# Creep work in a thermal dwell on an elastic load line

**Premises and symbols.** A bump of height $h$ and cross-section $A$ joins the end of a silicon strip to a stiff carrier, which is modelled as rigid. The strip has length $L$, width $b$ and thickness $d$. It runs from a symmetry plane, which does not move relative to the centre of the carrier, to the bump. The strip is a straight bar in uniform uniaxial tension, and the bump is a block in uniform shear. Strains are small.

The shear stress in the bump is $\tau$, and the force it transmits is $F=\tau A$. Stress, force and displacement are positive when the carrier pulls the strip outward. The shear strain of the bump is the sum of an elastic part and a creep part,

$$\gamma=\frac{\tau}{G}+\gamma_c ,$$

where $G$ is the shear modulus of the bump. Creep is the only inelastic process. During the dwell the temperature and all elastic constants are fixed. The stress is $\tau_0$ at the start and $\tau_1$ at the end, with $\tau_0>\tau_1>0$. Work per volume refers to the bump volume $Ah$.

## Problem 1: The load line

The strip has the tensile stiffness $k$, so that a force $F$ stretches it by $F/k$. Let $\Delta$ be the distance by which the attachment point on the carrier would lie outside the strip end if both parts expanded freely. Find the relation between $\tau$ and $\gamma_c$ during the dwell.

### Solution

With constant expansion coefficients $\alpha_{\rm car}$ and $\alpha_{\rm Si}$, and with $T_r$ the temperature at which the free lengths match,

$$\Delta=L(\alpha_{\rm car}-\alpha_{\rm Si})(T-T_r).$$

A fixed temperature $T$ therefore means a fixed $\Delta$.

The mismatch is shared between the shear displacement $h\gamma$ of the bump and the stretch of the strip:

$$h\left(\frac{\tau}{G}+\gamma_c\right)+\frac{\tau A}{k}=\Delta .$$

Division by $h$ gives

$$\gamma_c+\tau\left(\frac1G+\frac{A}{hk}\right)=\frac{\Delta}{h}.$$

The bracket is a sum of two compliances. Define the external modulus $K_e$ and the load-line modulus $K$ by

$$K_e=\frac{hk}{A},\qquad \frac1K=\frac1G+\frac1{K_e}.$$

The load line is then

$$\boxed{\;\tau=K\left(\frac{\Delta}{h}-\gamma_c\right),\qquad d\tau=-K\,d\gamma_c\;}$$

The bump and the strip carry the same force and their displacements add, so they act in series. Both compliances belong in $K$ when the strain on the axis is the creep strain. Creep that took place before the dwell is contained in the starting value of $\gamma_c$ and does not change the slope.

## Problem 2: The work along the line

**(a)** Find the creep work per bump volume, $w$, done between $\tau_0$ and $\tau_1$.

**(b)** Express it through the creep strain gained in the dwell.

**(c)** At what stress has half of the work available from $\tau_0$ been done, if the available work is that of relaxation to zero stress?

### Solution

**(a)** The stress does the work $\tau\,d\gamma_c$ per volume on an increment of creep strain. With $d\gamma_c=-d\tau/K$,

$$w=\int\tau\,d\gamma_c=-\frac1K\int_{\tau_0}^{\tau_1}\tau\,d\tau ,$$

$$\boxed{\;w=\frac{1}{2}\,\frac{\tau_0^2-\tau_1^2}{K}\;}$$

The integrand is the differential of $-\frac{1}{2}\tau^2/K$. The work therefore depends on the two end stresses and on $K$. Neither the duration nor the rate of creep enters, and the stress need not fall steadily in between.

**(b)** The load line gives the gained creep strain

$$\Delta\gamma_c=\frac{\tau_0-\tau_1}{K}.$$

Factoring the difference of squares yields

$$w=\frac{\tau_0+\tau_1}{2}\,\Delta\gamma_c .$$

This is the area of a trapezoid under the load line: the mean of the end stresses times the strain gained.

**(c)** Relaxation to zero stress would give $\frac{1}{2}\tau_0^2/K$. The fraction done at $\tau_1$ is

$$\phi=1-\left(\frac{\tau_1}{\tau_0}\right)^2 .$$

Setting $\phi=1/2$ gives $\tau_1=\tau_0/\sqrt2$. When the stress has fallen to one half of $\tau_0$, the fraction is already $3/4$.

## Problem 3: Where the work comes from

**(a)** Show that the creep work equals the loss of elastic energy in the bump and the strip.

**(b)** Find the share supplied by each.

**(c)** Find the work that the strip delivers to the bump, and explain why it differs from the creep work.

### Solution

**(a)** At fixed temperature the elastic energies stored under the force $F=\tau A$ are

$$U_{\rm bump}=\frac{Ah}{2}\,\frac{\tau^2}{G},\qquad U_{\rm strip}=\frac{1}{2}\,\frac{F^2}{k}=\frac{1}{2}\,\frac{A^2\tau^2}{k}=\frac{Ah}{2}\,\frac{\tau^2}{K_e}.$$

Their sum is

$$U=Ah\,\frac{\tau^2}{2}\left(\frac1G+\frac1{K_e}\right)=\frac{Ah}{2}\,\frac{\tau^2}{K}.$$

The symmetry plane and the carrier are at rest during the dwell, so the forces there do no work. The energy lost between the two stresses is

$$U(\tau_0)-U(\tau_1)=\frac{Ah}{2}\,\frac{\tau_0^2-\tau_1^2}{K}=Ah\,w ,$$

which is the creep work of Problem 2.

**(b)** Each energy is proportional to the compliance of its part. The shares are

$$\frac{K}{G}\ \text{from the bump},\qquad \frac{K}{K_e}\ \text{from the strip},$$

and they add to 1 by the definition of $K$.

**(c)** The strip works on the total strain of the bump. From the compatibility condition in Problem 1, $\gamma=\Delta/h-\tau/K_e$, and therefore

$$\int\tau\,d\gamma=\frac{1}{2}\,\frac{\tau_0^2-\tau_1^2}{K_e}.$$

This is the energy released by the strip. The bump adds the elastic energy that it gives up itself, $\frac{1}{2}(\tau_0^2-\tau_1^2)/G$ per volume. The sum of the two is $w$. A plot of stress against total strain thus has the slope $-K_e$, while a plot against creep strain has the slope $-K$.

## Problem 4: Two creep laws, one work

Let $r_0>0$ be the creep rate at $\tau_0$. Consider a power law with $n>1$ and a hyperbolic-sine law with a stress scale $s>0$:

$$\dot\gamma_c=r_0\left(\frac{\tau}{\tau_0}\right)^n,\qquad \dot\gamma_c=r_0\,\frac{\sinh(\tau/s)}{\sinh(\tau_0/s)} .$$

**(a)** Find the time each law needs to reach $\tau_1$.

**(b)** Integrate the power $\tau\dot\gamma_c$ over time and compare the results.

### Solution

**(a)** Both laws obey $\dot\tau=-K\dot\gamma_c$. For the power law, separation of variables gives

$$\left(\frac{\tau_0}{\tau}\right)^{n-1}=1+at,\qquad a=\frac{(n-1)Kr_0}{\tau_0},$$

and hence

$$t_P=\frac{\tau_0}{(n-1)Kr_0}\left[\left(\frac{\tau_0}{\tau_1}\right)^{n-1}-1\right].$$

For the second law, use

$$\frac{d}{d\tau}\ln\tanh\left(\frac{1}{2}\,\frac{\tau}{s}\right)=\frac{1}{s\,\sinh(\tau/s)} .$$

It follows that

$$\tanh\left(\frac{1}{2}\,\frac{\tau}{s}\right)=\tanh\left(\frac{1}{2}\,\frac{\tau_0}{s}\right)\;\exp\left[-\frac{Kr_0\,t}{s\,\sinh(\tau_0/s)}\right],$$

$$t_H=\frac{s\,\sinh(\tau_0/s)}{Kr_0}\,\ln\frac{\tanh\left(\frac{1}{2}\tau_0/s\right)}{\tanh\left(\frac{1}{2}\tau_1/s\right)} .$$

**(b)** For the power law, $\tau\dot\gamma_c=r_0\tau_0(1+at)^{-(n+1)/(n-1)}$. Its time integral is

$$\int_0^{t_P}\tau\dot\gamma_c\,dt=\frac{1}{2}\,\frac{r_0\tau_0(n-1)}{a}\left[1-(1+at_P)^{-2/(n-1)}\right].$$

The prefactor equals $\frac{1}{2}\tau_0^2/K$, and the last term in the bracket equals $(\tau_1/\tau_0)^2$. The result is

$$\int_0^{t_P}\tau\dot\gamma_c\,dt=\frac{1}{2}\,\frac{\tau_0^2-\tau_1^2}{K}.$$

For the second law, change the variable from time to stress with $dt=-d\tau/(K\dot\gamma_c)$. The rate cancels:

$$\int_0^{t_H}\tau\dot\gamma_c\,dt=\int_{\tau_1}^{\tau_0}\frac{\tau}{K}\,d\tau=\frac{1}{2}\,\frac{\tau_0^2-\tau_1^2}{K}.$$

The creep law sets the time needed to reach $\tau_1$. Once $\tau_1$ is specified, it has no further influence on the work.

## Problem 5: The stiffness of the silicon strip

The strip is a cubic crystal with its length along [100] and its side faces normal to [010] and [001]. The side faces are free of stress. Express $k$ and $K_e$ through $C_{11}$ and $C_{12}$.

### Solution

Let $\varepsilon_1$ be the elastic strain along the strip and $\varepsilon_2$ the equal elastic strains across it. Hooke's law for the cubic axes reads

$$\sigma_1=C_{11}\varepsilon_1+2\varepsilon_2\,C_{12},\qquad 0=C_{12}\varepsilon_1+(C_{11}+C_{12})\varepsilon_2 .$$

The second equation gives $\varepsilon_2=-C_{12}\varepsilon_1/(C_{11}+C_{12})$. Inserting this into the first gives the Young modulus along [100],

$$E=\frac{\sigma_1}{\varepsilon_1}=C_{11}-2\,\frac{C_{12}^2}{C_{11}+C_{12}} .$$

The force $F$ acts on the section $bd$ and stretches the length $L$ by $FL/(Ebd)$. Therefore

$$k=\frac{Ebd}{L},\qquad K_e=\frac{hk}{A}=\frac{Ebdh}{AL}.$$

## Problem 6: An indium bump between silicon and a stiff carrier

A square bump has a side of 50 µm and a height of 20 µm. The silicon strip is 5 mm long, 100 µm wide and 100 µm thick. The bump represents indium through an assumed shear modulus $G$ = 4 GPa. For silicon, take the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated) as the constants at the dwell temperature.

In the dwell the shear stress falls from 2 MPa to 0.8 MPa.

**(a)** Find the load-line modulus.

**(b)** Find the creep work per volume and per bump.

**(c)** Find the shares of the bump and the strip. What would result if $G$ were put in place of $K$?

**(d)** Compare the dwell times for the two laws of Problem 4, with the assumed values $r_0$ = 1 × 10⁻⁵ s⁻¹, $n$ = 5 and $s$ = 0.5 MPa.

### Solution

**(a)** Problem 5 gives $E$ = 130 GPa and $k$ = 2.60 × 10⁵ N/m. The two moduli in series and their combination are:

| Quantity | Value in GPa |
|---|---|
| Bump, $G$ | 4 |
| Strip, $K_e=hk/A$ | 2.08 |
| Load line, $K=(1/G+1/K_e)^{-1}$ | 1.37 |

**(b)** The creep strain gained is

$\Delta\gamma_c=(\tau_0-\tau_1)/K$ = 8.77 × 10⁻⁴.

The creep work per bump volume is

$w=\frac{1}{2}(\tau_0^2-\tau_1^2)/K$ = **1230 J/m³**.

Multiplication by the volume $Ah$ gives 6.14 × 10⁻¹¹ J per bump. This is the fraction $\phi$ = 0.840 of the work available from $\tau_0$ by relaxation to zero stress.

**(c)** The bump supplies the share $K/G$ = 0.342, and the strip supplies $K/K_e$ = 0.658. In this model the larger part of the creep work comes from the silicon strip.

With $G$ in place of $K$, the formula would give 420 J/m³. That is the elastic energy released by the bump alone, and it leaves out the strip's share.

**(d)** The formulas of Problem 4 give:

| Creep law | Time to reach $\tau_1$ in s | Creep work in J/m³ |
|---|---|---|
| Power law | 1390 | 1230 |
| Hyperbolic sine | 372 | 1230 |

The works in the last column are time integrals of $\tau\dot\gamma_c$. They agree with each other and with part (b), although the power law needs the longer dwell. The numbers belong to the model with the assumed bump modulus and creep parameters. The equality of the works follows from the common load line and the common end stresses.

Both curves cross the level $w$ = 1230 J/m³ at which the stress has fallen to $\tau_1$ = 0.8 MPa, the hyperbolic-sine law at $t_H$ and the power law only at $t_P$. Plotted is the creep work per bump volume done up to the time $t$, including times after $\tau_1$ is reached. The values $\tau_0$ = 2 MPa, $K$ = 1.37 GPa, $r_0$ = 1 × 10⁻⁵ s⁻¹, $n$ = 5 and $s$ = 0.5 MPa are held fixed.

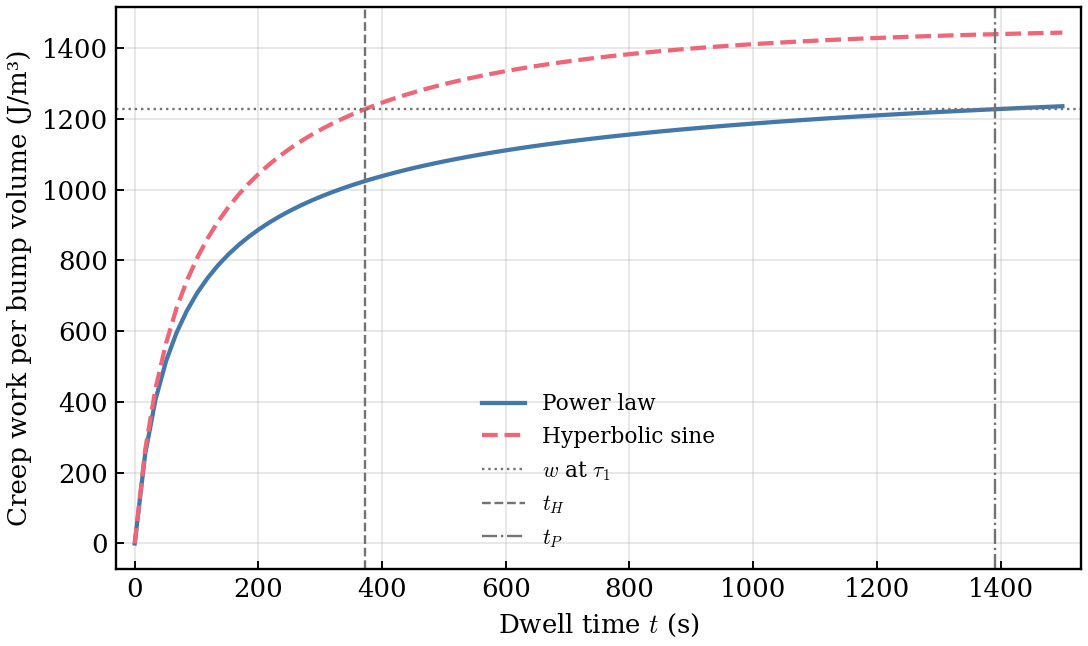

